A quantum dot is to pass electrons between two metal leads. It has a single level, which can hold two electrons of opposite spin at the cost of a repulsion energy $U=0.20$ meV. Contact with the leads blurs the level to a half width $\Gamma=0.20$ meV. A gate holds the level $U/2$ below the Fermi energy, the symmetric setting, and there is no magnetic field.

**The need:** at the Fermi energy, the level's spectrum must keep at least 99% of its greatest possible height. **The choice:** the temperature.

Collisions between electrons lower this height. Let $s$ be the broadening they add, divided by $\Gamma$. At the symmetric setting

$$\pi\Gamma A(0)=\frac{1}{1+s},\qquad s=\left(\frac{U}{\Gamma}\right)^2 y,$$

where $A(0)$ is the spectrum at the Fermi energy and $y$ is the quantity on the vertical axis of panel (b). The need therefore becomes $s\le 0.01$. Temperatures $T$ are given as energies; divide by 0.0862 meV/K to get kelvin.

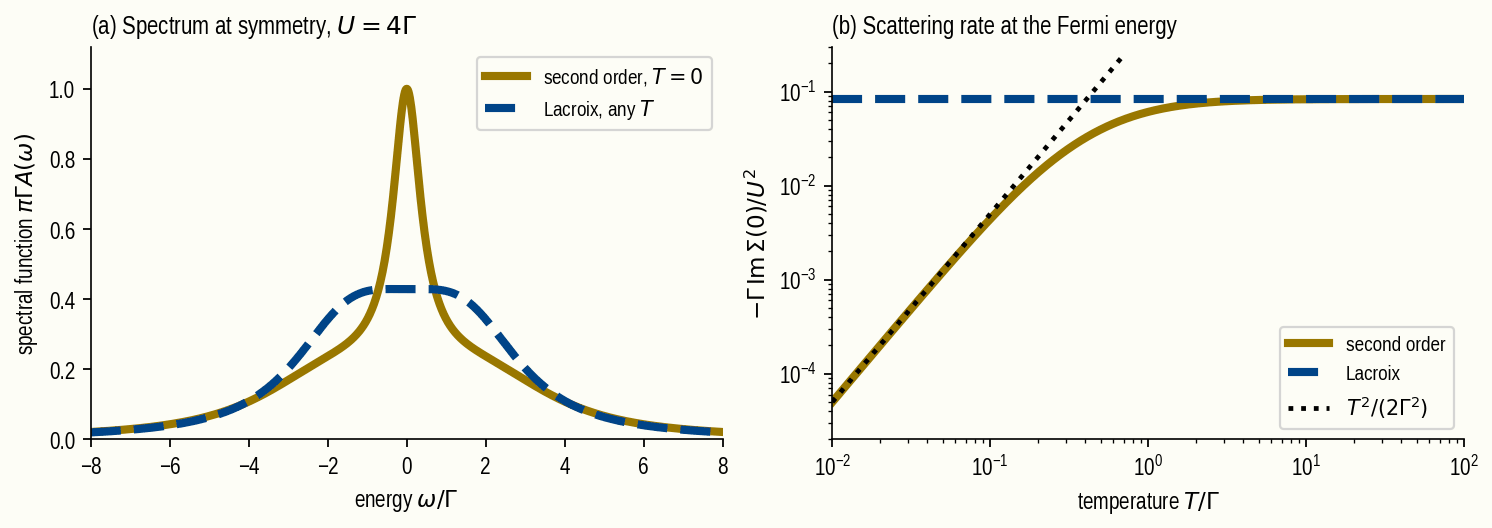

**Choose the method.** Two approximate calculations for a model dot are on offer. Olive counts collisions to second order in $U$. Blue, the Lacroix scheme, replaces some of the joint motion of dot and lead electrons by averages.

First see how the panels fit together. Read the height $h$ of the blue plateau in (a), where $U=4\Gamma$, and work out $(1/h-1)/16$. You land on the blue line in (b). For our dot, with $U=\Gamma$, that line means a loss of about 8% at every temperature, so no refrigerator would help.

The exclusion principle decides against it. An electron at the Fermi energy can collide only if the electrons involved find empty states to end in. In the cold, these lie within an energy of about $T$ around the Fermi energy. Two energies can be chosen freely, each from a range of about $T$, so the collision rate falls as $T^2$. Olive does this: on the left of (b) it drops two decades for each decade of cooling. Blue stays at the level that olive reaches only when heat has smeared out the boundary between filled and empty states. We design with olive, which is a sound guide here because $U$ is no larger than $\Gamma$.

**Choose the temperature.** With $U=\Gamma$, $s$ is simply $y$. Go across panel (b) at $10^{-2}$ until you meet the olive curve, then drop to the axis. The limit is near $T=0.16\,\Gamma$, which is 0.032 meV or 0.37 K.

Choose $T=0.10\,\Gamma=0.020$ meV, or **0.23 K**. There the dotted line gives $s=0.1^2/2=0.005$, and olive runs slightly below it. The loss is at most half of what is allowed, and the temperature could rise by a factor of about 1.6 before the need was missed. This margin is for the height at the Fermi energy itself; a measured current also averages over nearby energies, which costs something more.

**Now a new dot.** The barriers to the leads are opened until $\Gamma=0.40$ meV, with $U$ still 0.20 meV and the gate still at the symmetric setting. How warm may it run if the dotted law is again to give $s=0.005$?

Put the law into the formula for $s$:

$$s=\frac{U^2T^2}{2\Gamma^4}\quad\Rightarrow\quad T=\sqrt{2s}\,\frac{\Gamma^2}{U}.$$

Doubling the width allows *four* times the temperature: 0.080 meV, or **0.93 K**. One factor of two comes from the wider energy scale against which $T$ is measured, the other from the weaker repulsion relative to $\Gamma$.

Check the answer in (b) at $T/\Gamma=0.2$. The olive curve has begun to bend away from the dotted line. Which side does it bend to, and does that add to your margin or eat into it? Below means fewer collisions than the law predicts, so the design is safer than calculated.

Keep the rule for dots with $U$ up to about $\Gamma$. When $U$ is many times $\Gamma$, the central peak becomes much narrower than $\Gamma$, and its own small width sets how cold the dot must be.